Dear colleague,

The $g$ values of octahedral Co²⁺ and Fe²⁺ follow from one relation. Within a cubic orbital triplet, with projector $\mathcal P$, the orbital angular momentum is proportional to a fictitious angular momentum $l=1$:

$$\mathcal P\,\mathbf L\,\mathcal P=\gamma\,\mathbf l .$$

I derive $\gamma$ and the $g$ values for you twice, first from the free-ion terms and then from cubic orbitals.

## Model and conventions

Take a model memory oxide with one Co²⁺ ion ($d^7$, $S=3/2$) or Fe²⁺ ion ($d^6$, $S=2$) on a cation site. I assume the site to be a rigid regular octahedron with its ligands on the axes. The crystal field $V$ puts the $t_2$ orbitals at $-4Dq$ and the $e$ orbitals at $+6Dq$, with $Dq>0$. Angular momenta are in units of $\hbar$, with Condon–Shortley phases. The requirement $[l_x,l_y]=il_z$ fixes the sign of $\gamma$.

I keep the states of maximum spin, assumed to lie lowest. In their $M_S=S$ components, five up-spin electrons fill a spherical half shell, and the down-spin electrons carry the orbital state. Fe²⁺ has one such electron and hence a D term. Co²⁺ has two, which form an F and a P term. The electron repulsion puts P at $E_P>0$ above F, which is my zero of energy. The symbol $[\chi,\chi']$ with two orbitals denotes their normalised determinant.

Among the $M_S=S$ states, the spin–orbit coupling $\zeta\sum_i\boldsymbol\ell_i\cdot\mathbf s_i$, with $\zeta>0$, acts as $-\zeta L_z/2$. By the Wigner–Eckart theorem in spin space it is therefore $\lambda\,\mathbf L\cdot\mathbf S$ with $\lambda=-\zeta/(2S)$. I take the spin $g$ factor as 2 and multiply $\mathbf L$, in both the spin–orbit and the Zeeman term, by an assumed reduction factor $0<k\le1$. Writing $\gamma=-a$ for the ground triplet, the Hamiltonian projected onto it is

$$H'=\Lambda\,\mathbf l\cdot\mathbf S+\mu_B\mathbf B\cdot(2\mathbf S-ak\,\mathbf l),\qquad \Lambda=\frac{ak\zeta}{2S}.\tag{1}$$

I define $g$ by writing the Zeeman term within the lowest level as $g\mu_B\mathbf B\cdot\mathbf J$, where $\mathbf J=\mathbf l+\mathbf S$. Since (1) is invariant under joint rotations of $\mathbf l$, $\mathbf S$ and $\mathbf B$, this $g$ is isotropic.

## First route: operator equivalents and the projection theorem

### The triplets

For one $d$ electron, $V$ has diagonal elements $6Dq$, $-4Dq$ and $Dq$ for $|m|=0,1,2$, and the element $5Dq$ between $m=2$ and $m=-2$. It is a tensor of rank 4. Within one term, the Wigner–Eckart theorem makes it proportional to

$$O=35L_z^4-[30L(L+1)-25]L_z^2+3L^2(L+1)^2-6L(L+1)+\tfrac52\,(L_+^4+L_-^4).$$

In the states $|M\rangle$ of an F term, $O/60$ has diagonal elements $6,1,-7,3$ for $|M|=0,1,2,3$. Its off-diagonal elements are $\sqrt{15}$ between $\pm3$ and $\mp1$, and 5 between 2 and $-2$. The state $|3\rangle$ is the determinant $[2,1]$, with $\langle V\rangle=Dq-4Dq=-3Dq$. This fixes the constant: $V=-Dq\,O/60$.

Each block $\{\pm3,\mp1\}$ then has eigenvalues $-6Dq$ and $2Dq$. The block $\{2,-2\}$ has $2Dq$ and $12Dq$, and $|0\rangle$ has $-6Dq$. We obtain a triplet $T_1$ at $-6Dq$, a triplet $T_2$ at $2Dq$ and a singlet at $12Dq$. With round brackets for the eigenstates of $l_z$, the triplets are

$$T_1:\quad |{\pm1})=\sqrt{\tfrac38}\,|{\pm1}\rangle+\sqrt{\tfrac58}\,|{\mp3}\rangle,\qquad |0)=-|0\rangle,$$

$$T_2:\quad |{\pm1})=\sqrt{\tfrac38}\,|{\pm3}\rangle-\sqrt{\tfrac58}\,|{\mp1}\rangle,\qquad |0)=-\frac{|2\rangle+|{-2}\rangle}{\sqrt2}.$$

The labels follow from a quarter turn about $z$, under which $|0)$ is even in $T_1$ and odd in $T_2$.

Within each triplet $L_z$ is diagonal, with $(1|L_z|1)=\frac38-\frac{15}8=-\frac32$ in $T_1$ and $\frac98-\frac58=\frac12$ in $T_2$. The rule $L_+|M\rangle=\sqrt{12-M(M+1)}\,|M+1\rangle$ gives $(1|L_+|0)=(0|L_+|{-1})=-\frac32\sqrt2$ in $T_1$ and $+\frac12\sqrt2$ in $T_2$. The corresponding elements of $l_+$ are $\sqrt2$, so in an F term

$$\mathcal P\mathbf L\mathcal P=-\tfrac32\,\mathbf l\quad(T_1),\qquad \mathcal P\mathbf L\mathcal P=+\tfrac12\,\mathbf l\quad(T_2).\tag{2}$$

The $^5T_2$ ground triplet of Fe²⁺ comes from a D term and has its own factor. Its states, at $-4Dq$, are $|{\pm1})=\pm|{\mp1}\rangle$ and $|0)=(|2\rangle-|{-2}\rangle)/\sqrt2$. They give $(1|L_z|1)=-1$ and $(1|L_+|0)=(0|L_+|{-1})=-\sqrt2$. Hence $\gamma=-1$, and $a=1$ for Fe²⁺.

### F–P mixing

The P term is itself a $T_1$ triplet, with $\gamma=+1$, so $V$ can mix it with the $T_1$ triplet of F. To find the coupling, take the $M=0$ determinants $[2,-2]$ and $[1,-1]$. On them $\mathbf L^2=L_-L_+$ has diagonal elements 4 and 10 and off-diagonal element 4. Its eigenvectors, with eigenvalues 12 and 2, are

$$|F,0\rangle=\frac{[2,-2]+2\,[1,-1]}{\sqrt5},\qquad |P,0\rangle=\frac{2\,[2,-2]-[1,-1]}{\sqrt5}.$$

On the two determinants $V$ is diagonal, with values $2Dq$ and $-8Dq$. In the basis (F, P) the orbital Hamiltonian is therefore

$$H=\begin{pmatrix}-6Dq&4Dq\\4Dq&E_P\end{pmatrix}.$$

By cubic symmetry the same matrix holds for all three components, in bases that transform alike. Its lower root lies below $-6Dq$ and is the ground triplet, with states $\cos\theta\,|F\rangle-\sin\theta\,|P\rangle$ and

$$\tan2\theta=\frac{8Dq}{E_P+6Dq}.$$

Because $\mathbf L$ has no elements between different terms, the two factors add with their weights: $-a=-\frac32\cos^2\theta+\sin^2\theta$. Thus

$$a=\frac32-\frac52\sin^2\theta=\frac14+\frac54\,\frac{E_P+6Dq}{R},\qquad R=\sqrt{(E_P+6Dq)^2+64(Dq)^2}.\tag{3}$$

As $Dq/E_P$ rises from zero to infinity, $\tan2\theta$ rises monotonically from 0 to $4/3$, and $\sin^2\theta$ from 0 to $1/5$. The $T_1$ factor therefore moves from $-3/2$ to $-1$.

### The g values

For both ions $a>0$, so $\Lambda>0$. At zero field the levels of (1) are

$$E_J=\tfrac12\Lambda\,[J(J+1)-2-S(S+1)],\qquad J=S-1,\ S,\ S+1.$$

The lowest has $J=S-1$, a doublet for Co²⁺ and a triplet for Fe²⁺. The next lies higher by $\delta=\Lambda S=ak\zeta/2$. Within the lowest level the projection theorem gives

$$\mathbf S\to\frac{J(J+1)+S(S+1)-2}{2J(J+1)}\,\mathbf J=\frac{S+1}{S}\,\mathbf J,\qquad \mathbf l=\mathbf J-\mathbf S\to-\frac1S\,\mathbf J.$$

Inserting these in (1) gives $g=[2(S+1)+ak]/S$, that is,

$$g_{\rm Co}=\frac{10}3+\frac23\,ak,\qquad g_{\rm Fe}=3+\frac k2.\tag{4}$$

For $k=1$ the cobalt doublet has $g=13/3$ in the weak-field limit $a=3/2$, and $g=4$ in the strong-field limit $a=1$. The iron triplet has $g=7/2$.

## Second route: cubic orbitals and direct diagonalisation

### The triplets

Start again from the model, now with the equally normalised real orbitals

$$X=yz,\quad Y=zx,\quad Z=xy,\quad u=\frac{3z^2-r^2}{2\sqrt3},\quad v=\frac{x^2-y^2}2.$$

The first three are $t_2$ and the last two are $e$. Applying $\ell_z=-i(x\partial_y-y\partial_x)$ gives

$$\ell_zX=-iY,\quad \ell_zY=iX,\quad \ell_zZ=-2iv,\quad \ell_zv=2iZ,\quad \ell_zu=0.$$

The cyclic permutation $x\to y\to z\to x$ turns $u=u_z$ and $v=v_z$ into

$$u_{x,y}=-\tfrac12u\pm\tfrac{\sqrt3}2v,\qquad v_{x,y}=-\tfrac12v\mp\tfrac{\sqrt3}2u.$$

Consider a real triplet $|x\rangle,|y\rangle,|z\rangle$ generated by this permutation, each member being even under the half turn about its own axis and odd under the other two. These parities forbid every element of $L_z$ within the triplet except those between $|x\rangle$ and $|y\rangle$. The permutation then supplies $L_x$ and $L_y$. A true $l=1$ has the same pattern, with $\langle y|l_z|x\rangle=i$. Hence $\mathcal P\mathbf L\mathcal P=\gamma\mathbf l$, with

$$\gamma=-i\,\langle y|L_z|x\rangle .$$

For Fe²⁺ the triplet is $X,Y,Z$, and $\ell_zX=-iY$ gives $\gamma=-1$.

For Co²⁺ the ten determinants form the singlet $[u,v]$, with field energy $12Dq$, and three triplets with $x$ members

$$\alpha_x=[Y,Z],\qquad \beta_x=[X,v_x],\qquad \tau_x=[X,u_x].$$

Their field energies are $-8Dq$, $2Dq$ and $2Dq$. A quarter turn about $x$ leaves $\alpha_x$ and $\beta_x$ unchanged and reverses $\tau_x$, so $\alpha$ and $\beta$ are $T_1$ and $\tau$ is $T_2$. Apply $\ell_z$ to each orbital in turn, and express the $e$ orbitals through $u_y$ and $v_y$:

$$\begin{aligned}L_z\alpha_x&=i\left(-\alpha_y+\beta_y+\sqrt3\,\tau_y\right),\\ L_z\beta_x&=i\left(\alpha_y+\tfrac12\beta_y-\tfrac{\sqrt3}2\tau_y\right),\\ L_z\tau_x&=i\left(-\sqrt3\,\alpha_y+\tfrac{\sqrt3}2\beta_y+\tfrac12\tau_y\right).\end{aligned}\tag{5}$$

The last line gives $\gamma=+1/2$ for $T_2$. For the two $T_1$ triplets, $\gamma$ becomes a matrix $\Gamma$ in the basis $(\alpha,\beta)$, which you can read from the first two lines.

The same lines give $\mathbf L^2$. The operator $L_x$ annihilates $\alpha_x$ and $\beta_x$, and the quarter turn about $x$ makes the contributions of $L_y^2$ and $L_z^2$ equal. The elements of $\mathbf L^2$ are thus twice the overlaps of the right-hand sides in (5):

$$\Gamma=\begin{pmatrix}-1&1\\1&\frac12\end{pmatrix},\qquad \mathbf L^2=\begin{pmatrix}10&-4\\-4&4\end{pmatrix}.$$

These matrices share their eigenvectors. The combination $(2\alpha-\beta)/\sqrt5$ has $\mathbf L^2=12$ and $\gamma=-3/2$, so it is the $T_1$ triplet of F. The combination $(\alpha+2\beta)/\sqrt5$ has $\mathbf L^2=2$ and $\gamma=+1$, so it is P. This accounts for all three P states, and $\tau$ must belong to F. We have recovered (2).

### Mixing of the configurations

The repulsion is zero on F and $E_P$ on P, so it equals $E_P(12-\mathbf L^2)/10$. Adding the field energies gives, in the basis $(\alpha,\beta)$,

$$H=\begin{pmatrix}-8Dq+\frac15E_P&\frac25E_P\\\frac25E_P&2Dq+\frac45E_P\end{pmatrix}.$$

Its roots are separated by $\sqrt{(10Dq+\frac35E_P)^2+(\frac45E_P)^2}$, which on expansion equals $R$. The lower state is $\alpha\cos\varphi-\beta\sin\varphi$, with

$$\cos2\varphi=\frac{10Dq+\frac35E_P}{R},\qquad \sin2\varphi=\frac{4E_P}{5R}.$$

The expectation value of $-\Gamma$ in this state is

$$a=\frac14+\frac34\cos2\varphi+\sin2\varphi=\frac14+\frac54\,\frac{E_P+6Dq}{R},$$

in agreement with (3). As $E_P/Dq\to0$ the ground triplet becomes $\alpha$. The limit $\gamma=-1$ is thus the factor of two down-spin electrons confined to the $t_2$ orbitals.

### The g values

Put $\mathbf B$ along $z$ and use product states $|m,M_S\rangle$, where $m$ is now the eigenvalue of $l_z$. The operator $\mathbf l\cdot\mathbf S$ conserves $M_J=m+M_S$. Its diagonal elements are $mM_S$, and it joins $|m,M_S\rangle$ to $|m+1,M_S-1\rangle$ with the element $\sqrt{[S(S+1)-M_S(M_S-1)]/2}$. Ordered by $m=-1,0,1$, the blocks $M_J=1/2$ of cobalt and $M_J=1$ of iron are

$$K_{\rm Co}=\begin{pmatrix}-\frac32&\sqrt{3/2}&0\\\sqrt{3/2}&0&\sqrt2\\0&\sqrt2&-\frac12\end{pmatrix},\qquad K_{\rm Fe}=\begin{pmatrix}-2&\sqrt2&0\\\sqrt2&0&\sqrt3\\0&\sqrt3&0\end{pmatrix}.$$

The eigenvalues of $K_{\rm Co}$ are $-5/2$, $-1$ and $3/2$. The block $M_J=3/2$ has $-1$ and $3/2$, the block $M_J=5/2$ has $3/2$, and reversing $M_J$ leaves each spectrum unchanged. The lowest level is therefore a doublet, with the member

$$\tfrac1{\sqrt2}\,|{-1},\tfrac32\rangle-\tfrac1{\sqrt3}\,|0,\tfrac12\rangle+\tfrac1{\sqrt6}\,|1,-\tfrac12\rangle .$$

Here $\langle l_z\rangle=-1/3$ and $\langle S_z\rangle=5/6$. The Zeeman shift is $\mu_BB\,(5+ak)/3$. Equating it to $g\mu_BB/2$ gives $g=\frac{10}3+\frac23ak$.

The eigenvalues of $K_{\rm Fe}$ are $-3$, $-1$ and $2$, as are those of the block $M_J=0$. The block $M_J=2$ has $-1$ and $2$, and the block $M_J=3$ has $2$. The lowest level is therefore a triplet, whose $M_J=1$ member is

$$\sqrt{\tfrac35}\,|{-1},2\rangle-\sqrt{\tfrac3{10}}\,|0,1\rangle+\sqrt{\tfrac1{10}}\,|1,0\rangle .$$

Here $\langle l_z\rangle=-1/2$ and $\langle S_z\rangle=3/2$. With $a=1$ the shift is $\mu_BB\,(3+k/2)$, which completes the second derivation of (4).

## What each route assumes

**The first route** uses the Wigner–Eckart theorem to replace $V$ by $O$. This requires a fixed $L$, so the element between F and P had to come from determinants. Its projection theorem requires a level of definite $J$, which the scalar form of $\mathbf l\cdot\mathbf S$ provides.

**The second route** uses neither an operator equivalent nor the projection theorem. The proportionality of $\mathcal P\mathbf L\mathcal P$ to $\mathbf l$ rests there on cubic symmetry. The numbers in (5) require in addition that $t_2$ and $e$ be pure $d$ orbitals with one radial function. Writing the repulsion through $\mathbf L^2$ requires it to be rotationally invariant.

**Both routes** treat the same model: an isolated ion in a single $d^n$ configuration, maximum spin, a rigid octahedron and one factor $k$. Neither expands in $Dq/E_P$. Both work to first order in the spin–orbit coupling and in the field. They thus assume $\zeta$ small against the distance from the ground triplet to every other term, and $\mu_BB$ small against $\delta$.

For a numerical model of the cobalt site, assume $Dq$ = 110 meV, $E_P$ = 1600 meV, $\zeta$ = 60 meV and $k$ = 0.9. The P weight is then $\sin^2\theta$ = 0.034, giving $a$ = 1.41 and $g_{\rm Co}$ = 4.18. The $T_2$ triplet lies 963 meV above the ground triplet, $\delta$ is 38.2 meV, and the doublet splits by 0.242 meV at 1 T. The same $k$ gives $g_{\rm Fe}$ = 3.45.

Under these premises, your measurement of $g_{\rm Co}$ determines the product $ak$. A measurement of $\delta$ as well determines the spin–orbit constant, $\zeta=4\delta/(3g_{\rm Co}-10)$, without separate knowledge of $a$ or $k$.

Inserting (3) into (4) gives $g_{\rm Co}$ as a function of $Dq/E_P$, plotted here for $k=1$ and $k$ = 0.9. For $k=1$, F–P mixing lowers it from the weak-field limit $13/3$ to the strong-field limit 4, and a smaller $k$ lowers the whole curve. The model value 4.18, reached at $Dq/E_P$ = 0.069, also occurs on the $k=1$ curve at a stronger crystal field, so $g_{\rm Co}$ alone cannot separate the mixing from the reduction factor.

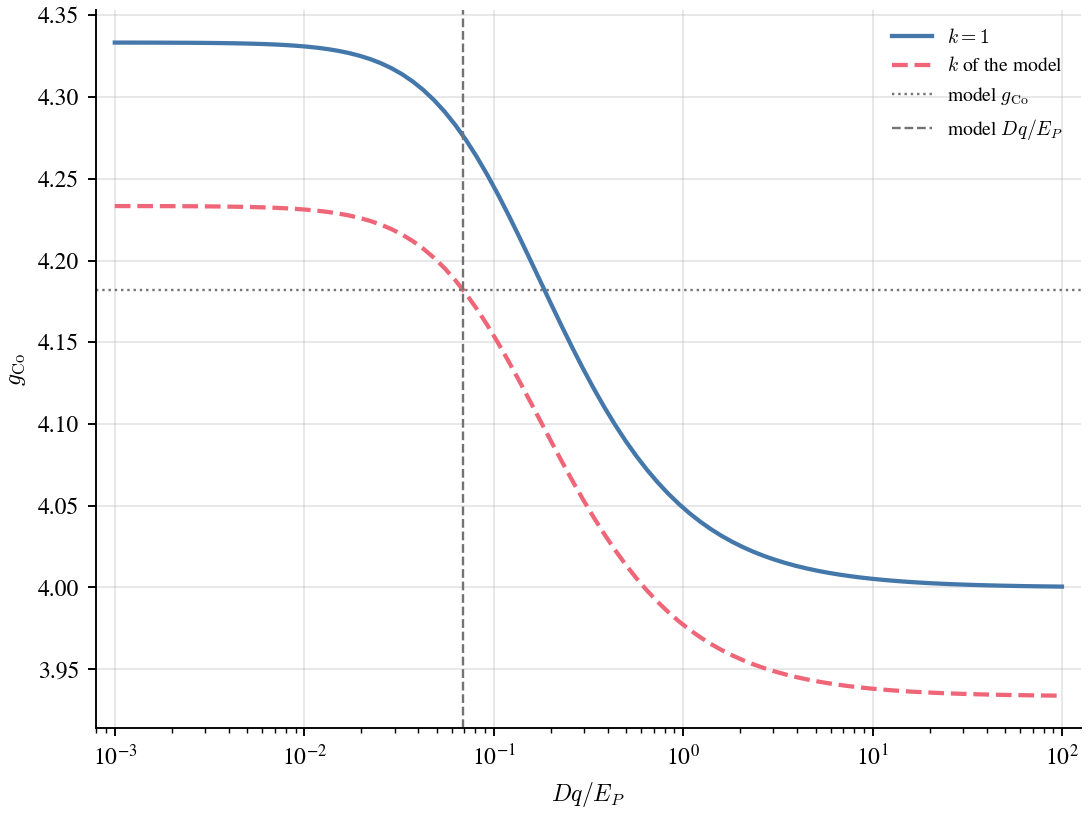

